Subject: How a dopant limits its own equilibrium incorporation

Dear colleague,

A donor that enters the growing layer as an ion brings an electron with it. That electron raises the Fermi level and makes the next donor costlier to add. The six problems below turn this feedback into a formula for the dopant concentration, carry it over to acceptors, and apply it to a model of boron in silicon at 1050 °C.

These premises hold throughout. The layer is uniform, electrically neutral, and in equilibrium with the gas at temperature T. The dopants are dilute, substitutional and fully ionised, with one elementary charge each. Doping leaves the band energies unchanged. Up to Problem 5, electrons and holes obey Boltzmann statistics, so that n p = n_i², where n and p are their densities and n_i is the density of each in the undoped crystal. E_F is the Fermi level, E_i is its position in the undoped crystal, k is Boltzmann's constant, and C is the dopant concentration in the solid.

PROBLEM 1. The equilibrium condition

Let a be the activity of donor atoms in the gas. Show that C n = C_i n_i, and say what C_i means.

Solution. The exchange reaction is

D(gas) ⇌ D⁺(solid) + e⁻(solid).

Write the chemical potential of the donor atom in the gas as g + kT ln a, where g belongs to the reference state a = 1. For the ion in the dilute solid write d + kT ln(C/N₀), where N₀ is a fixed reference concentration. The term d includes the exchange of one silicon atom at fixed silicon chemical potential. The chemical potential of the electron is the Fermi level, and Boltzmann statistics give

E_F = E_i + kT ln(n/n_i).

A shift of the electrostatic potential changes the energies of D⁺ and e⁻ by opposite amounts, so it drops out of their sum. Equilibrium requires

g + kT ln a = d + kT ln(C/N₀) + E_i + kT ln(n/n_i).

Collecting the logarithms and exponentiating gives

C n/n_i = a N₀ exp[(g − d − E_i)/kT].

The right-hand side depends on the gas and the temperature, but not on the doping of the layer. Call it C_i. Then

C n = C_i n_i.

Setting n = n_i gives C = C_i. So C_i is the concentration that the same gas would produce if the Fermi level were held at E_i. At fixed T it is proportional to a, and it can therefore serve as your scale of dopant activity.

PROBLEM 2. Closing the loop with charge neutrality

The donors themselves set n. Find C as a function of C_i and n_i, and show that the solution is unique.

Solution. Neutrality requires n = p + C. With p = n_i²/n and C = C_i n_i/n this becomes

n = n_i²/n + C_i n_i/n.

Multiplying by n gives n² = n_i² + C_i n_i. The density n is positive, so there is one admissible root:

n = n_i √(1 + C_i/n_i).

Inserting it into C = C_i n_i/n gives the central result:

C = C_i / √(1 + C_i/n_i).

A second route starts from the dopant concentration. Neutrality alone gives n = C/2 + √(C²/4 + n_i²), which is the same as

(E_F − E_i)/kT = ln(n/n_i) = arsinh(C/(2n_i)).

The logarithm of the equilibrium condition then reads

ln(C/n_i) + arsinh(C/(2n_i)) = ln(C_i/n_i).

The first term on the left is the dilution term of an ideal solution. The second is the electronic cost that the donors impose on one another. Both rise strictly with C, and their sum runs from −∞ to +∞, so each C_i > 0 belongs to one C. This is the C found above.

PROBLEM 3. From linear to square-root dependence

Write s = C_i/n_i. Find the limits of C for small and large s, the local reaction order in the dopant activity, and the crossover point.

Solution. In scaled form, C/n_i = s/√(1 + s). Expanding the square root for small s gives

C ≈ C_i (1 − s/2).

To leading order the incorporation is linear in activity. For large s, take √s out of the root:

C ≈ √(C_i n_i) (1 − 1/(2s)).

To leading order the incorporation now follows the square root of the activity. The physical reason is visible in the neutrality condition: when holes can be dropped, n = C, and C n = C_i n_i becomes C² = C_i n_i.

The local order is the slope on a double logarithmic plot:

r = d ln C/d ln C_i = 1 − s/(2(1 + s)) = (2 + s)/(2(1 + s)).

It falls steadily from 1 to 1/2. The two limiting lines C = C_i and C = √(C_i n_i) meet at C_i = n_i. At that point r = 3/4, halfway between its limits, and C = n_i/√2.

The crossover from linear to square-root incorporation is shown here by plotting C/n_i against s on double logarithmic axes, together with the two limiting lines; in this scaled form no other parameter remains. The full result stays below both lines, approaching the linear one at small s and the square-root one at large s. The bend between them is gradual and is centred on s = 1, where the lines meet.

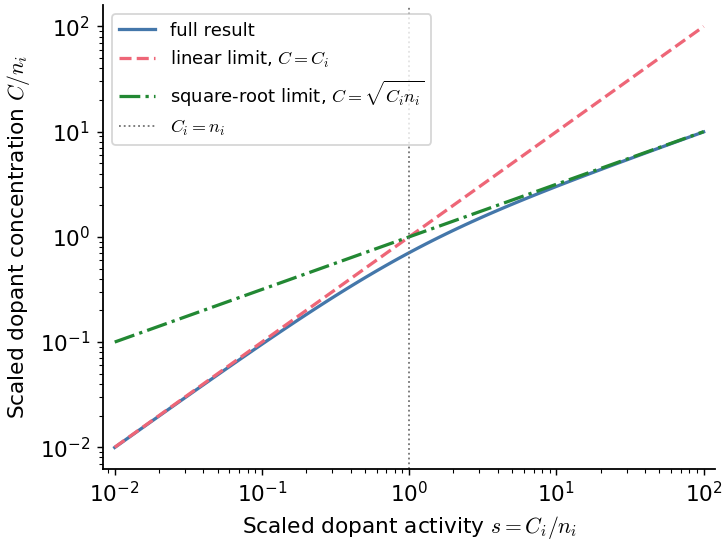

If you plot against a partial pressure, one more factor enters. Let P be the equilibrium partial pressure of a molecule with m dopant atoms, in an ideal gas whose other components have fixed partial pressures. Gas equilibrium then makes a proportional to P^(1/m), so the order in P is r/m. For B₂H₆ ⇌ 2 B + 3 H₂ at fixed hydrogen pressure, m = 2.

PROBLEM 4. The activity needed for a target concentration

You want a concentration C in the layer. Find the required C_i, and bound the factor by which the activity must rise to double C.

Solution. The equilibrium condition gives C_i = C n/n_i, and neutrality gives n in terms of C. Together,

C_i = (C/n_i) [C/2 + √(C²/4 + n_i²)].

For C much smaller than n_i this tends to C_i = C. For C much larger than n_i it tends to C_i = C²/n_i.

For the doubling factor, use the local order. Along the curve, d ln C_i/d ln C = 1/r, and for s > 0 this lies between 1 and 2. Integrating from C to 2C shows that ln C_i rises by more than ln 2 and by less than 2 ln 2. Doubling the concentration therefore takes an activity factor between 2 and 4, with 2 as the dilute limit and 4 as the strongly doped limit.

PROBLEM 5. The acceptor

Repeat the argument for an acceptor such as boron, paying attention to the sign of the charge.

Solution. The acceptor takes up an electron from the solid:

A(gas) + e⁻(solid) ⇌ A⁻(solid).

The Fermi level now stands on the side of the reactants:

g + kT ln a + E_F = d + kT ln(C/N₀).

The constants g and d are those of the acceptor. Define C_i again as the concentration at E_F = E_i, which is C_i = a N₀ exp[(g − d + E_i)/kT]. Then

C = C_i exp[(E_F − E_i)/kT] = C_i n/n_i = C_i n_i/p.

The conserved product is thus C p = C_i n_i, with holes in place of electrons. Neutrality reads p = n + C, and the steps of Problem 2 give

p = n_i √(1 + C_i/n_i),
C = C_i / √(1 + C_i/n_i).

The acceptor lowers the Fermi level and so makes the next acceptor costlier. The feedback is negative for both signs of charge.

Keeping the donor condition C n = C_i n_i for an acceptor would reverse this. It would give C = C_i p/n_i, and with neutrality C = C_i/√(1 − C_i/n_i). That expression exceeds C_i and diverges at C_i = n_i, because each acceptor would then ease the entry of the next. The majority carrier is the one that belongs in the product.

PROBLEM 6. Boron in silicon at 1050 °C

Apply the result to a model of boron-doped silicon at T = (1050 + 273.15) K = 1323.2 K. The model has an assumed intrinsic density n_i = 10¹⁹ cm⁻³ at this temperature. The numbers below are results of the model.

(a) Find C, p and the local order r for three dopant activities, given by C_i = 10¹⁸, 10¹⁹ and 10²⁰ cm⁻³.
(b) Find the Fermi-level shift at the highest activity.
(c) Find the activity needed for a target of C = 2 × 10¹⁹ cm⁻³, and the factor needed to double that target.
(d) Replace Boltzmann statistics for the holes by Fermi–Dirac statistics, and find the change in C at the highest activity.

Solution (a). The formulas of Problems 3 and 5 give:

C_i = 10¹⁸ cm⁻³
   C = 9.53 × 10¹⁷ cm⁻³, p = 1.05 × 10¹⁹ cm⁻³, r = 0.955

C_i = 10¹⁹ cm⁻³
   C = 7.07 × 10¹⁸ cm⁻³, p = 1.41 × 10¹⁹ cm⁻³, r = 0.750

C_i = 10²⁰ cm⁻³
   C = 3.02 × 10¹⁹ cm⁻³, p = 3.32 × 10¹⁹ cm⁻³, r = 0.545

From the first case to the last, the activity rises by a factor of 100 and the boron concentration by a factor of 31.6. In each case p exceeds C by the density of thermally generated electrons, as neutrality demands.

Solution (b). For the acceptor, E_i − E_F = kT ln(p/n_i) = (kT/2) ln(1 + C_i/n_i). With kT = 114 meV, the Fermi level at the highest activity lies 137 meV below E_i. The factor exp[−(E_i − E_F)/kT] = 0.302 is the fraction of C_i that is incorporated.

Solution (c). Problem 4, with p in place of n, gives p = 2.41 × 10¹⁹ cm⁻³ at the target and hence C_i = 4.83 × 10¹⁹ cm⁻³. For twice the target, C_i must be 1.69 × 10²⁰ cm⁻³. The activity of boron must therefore rise by a factor of 3.51, which lies between the bounds 2 and 4. If you set the activity through the equilibrium partial pressure of B₂H₆ at fixed hydrogen pressure, that pressure must rise by the square of this factor, 12.3.

Solution (d). Take a parabolic valence band with edge E_v and an assumed effective density of states N_v = 2 × 10²⁰ cm⁻³. With η = (E_v − E_F)/kT, the hole density is

p = N_v F(η), F(η) = (2/√π) ∫₀^∞ √t dt/(1 + e^(t−η)).

The undoped crystal has η = η_i, fixed by N_v F(η_i) = n_i. The electrons keep Boltzmann statistics, so n = n_i e^(η_i−η). The relation C = C_i exp[(E_F − E_i)/kT] came from chemical potentials alone and stays valid, so C = C_i e^(η_i−η). Neutrality becomes

N_v F(η) = (n_i + C_i) e^(η_i−η).

For F(η) = e^η this returns p² = n_i² + C_i n_i.

The direction of the change follows before any number is computed. Write X = e^(η−η_i), so that C = C_i/X, and write p = n_i X w. Neutrality then reads X² w = 1 + C_i/n_i. Since p rises with η, X ≤ 1 would mean p ≤ n_i and X² w = X p/n_i ≤ 1, which contradicts C_i > 0. Hence X > 1. The ratio

F(η) e^(−η) = (2/√π) ∫₀^∞ √t dt/(e^η + e^t)

falls as η rises, so w < 1. It follows that X > √(1 + C_i/n_i), and C lies below the Boltzmann result.

At the highest activity, the numerical solution is η_i = −2.98 and η = −1.76. The concentration is C = 2.96 × 10¹⁹ cm⁻³, which is 2.0 percent below the value in (a). For this model, Fermi-level feedback reduces C from C_i = 10²⁰ cm⁻³ to the value in (a), and hole degeneracy adds the smaller reduction found here.